The solid curve below belongs to a one-pole fit of the screening in a uniform electron gas ($r_s=4$, random-phase approximation, momentum transfer $1.5k_F$). Here $Y$ is the relative change that screening makes to the Coulomb interaction, and $F$ is the self-energy kernel built from it. The horizontal scale is chosen so that signed area equals the error of $F$ at energy $-\varepsilon_F$, with $\varepsilon_F=0.115$ Ha. Count the calibration squares in each solid lobe: the two counts nearly cancel, so this $F$ is almost exact.

Two explanations compete. Either the pole gives a reliable $F$ over a range of negative energies, or the lobes happen to balance at this one.

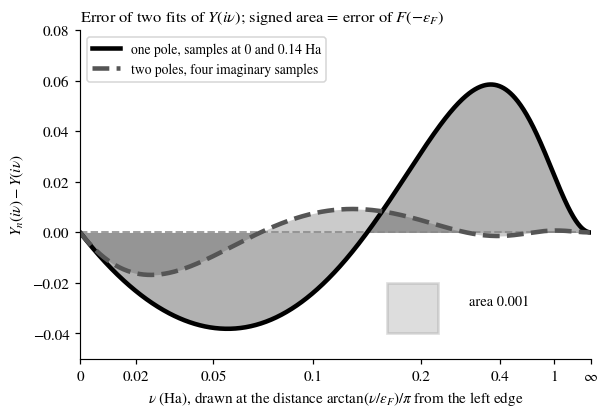

**Prediction.** Keep both fits frozen and change only the energy, from $-\varepsilon_F$ to $-4\varepsilon_F$. The balance will break, leaving a net solid area of about $+0.010$, ten calibration squares.

The argument needs no new fit. At each $\nu$ the curve keeps its height; only its horizontal position changes, to $\arctan(\nu/4\varepsilon_F)/\pi$. The solid zero crossing at 0.14 Ha slides left, to 0.09 on an axis of total length 0.50. The negative lobe is squeezed into that strip, and the positive lobe spreads over the remaining 0.41. Treat each lobe as a triangle, with its height read from the solid curve's trough or peak, and subtract: the ten squares follow.

The dashed two-pole curve is the control. At $-\varepsilon_F$ its lobes balance less well than the solid ones, although it stays much closer to zero. After the change, its low lobes should still leave less than one square net, so the ranking of the two fits should reverse.

**The deciding calculation.** Compute $F(-4\varepsilon_F)$ by full frequency integration and subtract it from both frozen fits. A one-pole error near zero would favour a reliable pole; an error near $+0.010$, with the two-pole fit now ahead, would identify the balance as specific to the original energy.